Discrete holes in the bipolar charge loss of a floating-body DRAM cell

1. Cell, conventions, premises

The model cell has a horizontal silicon channel, a floating p-type body and an n-channel access transistor. The storage capacitor holds a high level. When the bitline falls, the bitline junction becomes forward biased and acts as emitter. The body is the base, the storage node the collector.

Symbols:
q: elementary charge, positive.
N₀: number of excess holes in the body at t = 0, just after the fall. Q₀ = qN₀.
TB: lifetime of an excess hole.
TF: transit time, defined by collector current = excess base charge / TF.
β = TB/TF.
tp: time for which the bitline stays low. x = tp/TB.
Cs: storage capacitance, constant.
M: number of electrons that reach the storage node during the pulse.
ΔV = qM/Cs: voltage loss, positive when the stored level falls. It counts transported charge alone; displacement charge is left out.

Premises kept throughout:
(a) The transistor stays in forward-active operation until the pulse ends.
(b) TB and TF are constants.
(c) No hole enters the body during the pulse.
(d) Each excess hole is accompanied by one excess electron. An electron that is collected is replaced at once from the bitline.
(e) The end of the pulse stops the injection at once.

Setting: N₀ = 10, Cs = 5 fF. The model uses an assumed lifetime TB = 5 ns and an assumed transit time TF = 20 ps, hence β = 250. All voltages and probabilities below are those of this model.

2. The result with continuous charge

Treat the base charge Q as a continuous, deterministic quantity. With the base open,

dQ/dt = −Q/TB, so Q(t) = Q₀ exp(−t/TB).

The collector current is Q/TF. Integration from 0 to tp gives the charge removed from the capacitor:

Q_lost = Q₀ (TB/TF) [1 − exp(−tp/TB)].

The bracket is below 1 for every finite tp. Hence

Q_lost/Cs < (TB/TF) Q₀/Cs.

In the setting the right-hand side is 80.1 mV.

3. Where the assumption enters

The assumption under study is the word "continuous". It enters at dQ/dt = −Q/TB: this equation lets Q pass through every value between Q₀ and 0. A body with a whole number of excess holes cannot do that.

The equation reaches Q = q at t = TB ln N₀, here 11.5 ns. From then on it describes less than one hole. The charge still to be removed in a long pulse is then

β Q₀ exp(−ln N₀) = βq,

which is a fraction 1/N₀ of the long-pulse total. In the setting this fraction is 10 %.

So replace Q by qk, with k = N₀, N₀ − 1, …, 0.

4. The counting model

Let k holes be present. Two kinds of event can occur:

recombination, k → k − 1, at rate k/TB;
collection of an electron, M → M + 1, at rate k/TF.

Holes recombine independently of each other. By premise (d), a collection leaves k unchanged. For a given history k(t), collections are taken as independent events, so M is then a Poisson number with mean ∫k dt/TF.

First look at the averages, written ⟨ ⟩:

d⟨k⟩/dt = −⟨k⟩/TB, d⟨M⟩/dt = ⟨k⟩/TF.

These are the equations of section 2 divided by q. Therefore

⟨M⟩ = N₀ β [1 − exp(−x)].

The mean loss has no correction from discreteness, whatever N₀ is. The reason is that both rates are linear in k. The first correction is a spread of the loss from pulse to pulse, and its measure is the variance of M.

5. One hole

Let one hole recombine at time θ, with probability exp(−t/TB) that θ > t. It supports collector current for the time

u = min(θ, tp).

Mean of u:

⟨u⟩ = ∫₀^tp exp(−t/TB) dt = TB [1 − exp(−x)].

Mean square of u:

⟨u²⟩ = 2 ∫₀^tp t exp(−t/TB) dt = 2 TB² [1 − (1 + x) exp(−x)].

Subtract ⟨u⟩²:

Var u = TB² {2 − 2(1 + x) exp(−x) − [1 − exp(−x)]²}
= TB² [1 − 2x exp(−x) − exp(−2x)].

Abbreviate

g(x) = 1 − exp(−x),
h(x) = 1 − 2x exp(−x) − exp(−2x).

Let K be the number of electrons collected on account of this hole. For given u, K is Poisson with mean and variance u/TF. The total variance is the mean of the conditional variance plus the variance of the conditional mean:

Var K = ⟨u⟩/TF + Var u/TF² = βg + β²h.

The first term comes from the random arrival of electrons. The second comes from the random lifetime of the hole.

6. N₀ holes: the correction

Independent holes add their means and their variances:

⟨M⟩ = N₀ β g(x),
Var M = N₀ [β g(x) + β² h(x)].

In volts, the standard deviation is

σ_V = (q/Cs) √{N₀ [β g(x) + β² h(x)]}.

Relative to the mean,

(σ_V/⟨ΔV⟩)² = (1/N₀) [1/(βg) + h/g²].

The continuous result corresponds to σ_V = 0. It is recovered by N₀ → ∞ at fixed Q₀ and fixed β and x, that is, by dividing the same charge into ever smaller portions.

Long pulse, x → ∞: g → 1 and h → 1, so

(σ_V/⟨ΔV⟩)² → (1 + 1/β)/N₀.

The electron term is smaller than the hole term by the factor 1/β. A large current gain produces many electrons per hole, but it does not reduce the spread below 1/√N₀. The gain multiplies the mean and the lifetime noise alike.

Short pulse, x → 0: g = x − … and h = x³/3 − …, so to leading order in each term

(σ_V/⟨ΔV⟩)² ≈ (1/N₀) [TF/tp + tp/(3TB)].

The first term falls with tp, the second rises. Their sum is smallest where they are equal:

tp* = √(3 TB TF).

This use of the short-pulse form requires x* = √(3/β) ≪ 1. In the setting tp* = 0.548 ns. Minimising the full expression of this section numerically gives 0.548 ns, with a relative spread of 8.66 %.

At which pulse length is the loss most reproducible relative to its mean? The plot shows σ_V/⟨ΔV⟩ from the full expression against tp, with N₀ = 10, TB = 5 ns and TF = 20 ps held fixed, together with the spread that the electron term or the hole term would give alone. The electron part falls and the hole part rises; they cross close to tp*, where the total is smallest, and for long pulses the total levels off almost on the hole part.

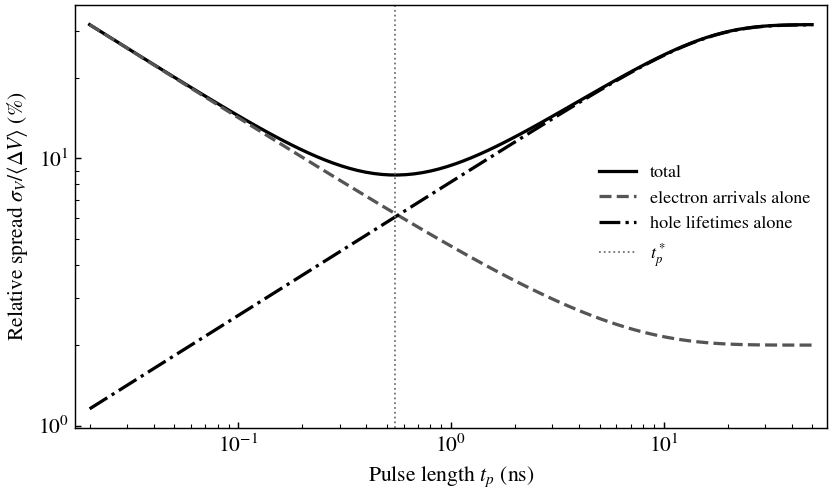

7. Size of the correction in the setting

One electron lowers the stored level by q/Cs = 0.0320 mV. One hole removes on average βq/Cs = 8.01 mV in a long pulse. The second number sets the grain of the disturbance.

Two pulse lengths and the long-pulse limit:

tp = 1 ns: mean loss 14.5 mV, σ_V = 1.37 mV, ratio 9.42 %.
tp = 10 ns: mean loss 69.3 mV, σ_V = 16.9 mV, ratio 24.4 %.
tp → ∞: mean loss 80.1 mV, σ_V = 25.4 mV, ratio 31.7 %.

In all three cases the lifetime term exceeds the electron term. For the shorter pulse, the two contributions to Var M are 1370 from lifetimes and 453 from arrivals.

The shorter pulse also shows how a loss above the mean arises. With probability exp(−N₀x) no hole recombines before the pulse ends. Here this probability is 13.5 %. Given that event, the expected voltage loss is

Q₀ tp/(TF Cs) = 16.0 mV.

It exceeds the continuous result by the factor x/[1 − exp(−x)].

8. What becomes of the long-pulse bound

Section 2 gave an upper bound for a deterministic loss. In the counting model it bounds the mean loss. To see what a single pulse can do, find the distribution of M for x → ∞.

While k > 0, the next event is a recombination with probability

p = (k/TB)/(k/TB + k/TF) = TF/(TB + TF) = 1/(1 + β).

The number k cancels. The events therefore form a sequence of independent trials with the same p, and the sequence ends at recombination number N₀.

At least m electrons are collected if recombination number N₀ has not occurred within the first m + N₀ − 1 trials. Continue the trials formally beyond the end of the sequence if necessary. Then

P(M ≥ m) = Σ_{j=0}^{N₀−1} C(m + N₀ − 1, j) p^j (1 − p)^(m+N₀−1−j),

where C(n, j) is the binomial coefficient.

Put m = rN₀β, so that r is the loss in units of the long-pulse mean:

r = 1, a loss of 80.1 mV or more: probability 45.8 %.
r = 3/2, a loss of 120 mV or more: probability 7.02 %.
r = 2, a loss of 160 mV or more: probability 0.506 %.

A single pulse can thus exceed (TB/TF)Q₀/Cs. A voltage budget equal to that value covers the mean, not each event.

The same probabilities bound those of a finite pulse from above. Take one history of recombinations and collections, and end it earlier: some collections may drop out, none are added. Hence M(tp) ≤ M(∞) on each history.

Premise (a) can be checked with the same formula. Assume a reverse voltage of 0.4 V between storage node and body at t = 0, and hold the body potential fixed for this check. The margin is used up by electron number 12484. The long-pulse probability of reaching that number is 1.4 × 10⁻¹².

9. If the starting number also varies

So far N₀ was the same in every pulse. Suppose instead that the bitline fall leaves a Poisson-distributed number of holes with mean N₀. This is a further premise, used in this section alone.

For a sum of a Poisson number of independent terms K, the variance is N₀⟨K²⟩. In a long pulse

⟨K⟩ = β, Var K = β + β², ⟨K²⟩ = β + 2β².

Therefore

Var M = N₀ β (1 + 2β),
(σ_V/⟨ΔV⟩)² = (2 + 1/β)/N₀.

With mean N₀ = 10 the relative spread is 44.8 %, compared with 31.7 % for a fixed number. The mean loss is again unchanged.

10. Reading the gain from the spread

Return to a fixed N₀ and a long pulse. Divide the variance of the voltage loss by its mean:

σ_V²/⟨ΔV⟩ = (q/Cs)(1 + β).

N₀ has dropped out. If Cs is known, this ratio yields β, and the mean then yields

N₀ = Cs⟨ΔV⟩/(qβ).

The mean alone yields the product N₀β. In the setting the ratio is 8.04 mV. With the Poisson start of section 9 the factor 1 + β becomes 1 + 2β, so the starting statistics must be specified before β is extracted.

11. Problems

Problem 1. Halve N₀ and double β at fixed Cs. What happens to the long-pulse mean and to σ_V?

Solution. The product N₀β is unchanged, so the mean stays at 80.1 mV. The variance N₀β(1 + β) becomes N₀β(1 + 2β), with N₀ and β the original values. The standard deviation rises from 25.4 mV to 35.9 mV. Two cells with the same continuous result can therefore have different spreads.

Problem 2. The cell is rewritten before each long pulse, and each pulse starts with the same N₀. Over how many independent pulses R must the loss be averaged for the relative standard deviation of the average to be at most 1/10?

Solution. Averaging divides the variance by R. The condition is

(1 + 1/β)/(N₀R) ≤ 1/100, so R ≥ 100(1 + 1/β)/N₀.

In the setting the right-hand side is 10.04, and the smallest whole number that satisfies the condition is R = 11.

12. Summary of the assumption

Continuous charge: loss = Q₀β[1 − exp(−x)], no spread.
Whole holes: the same mean, with variance q²N₀(βg + β²h) in the lost charge.
Long pulse in the setting: 80.1 mV with a standard deviation of 25.4 mV.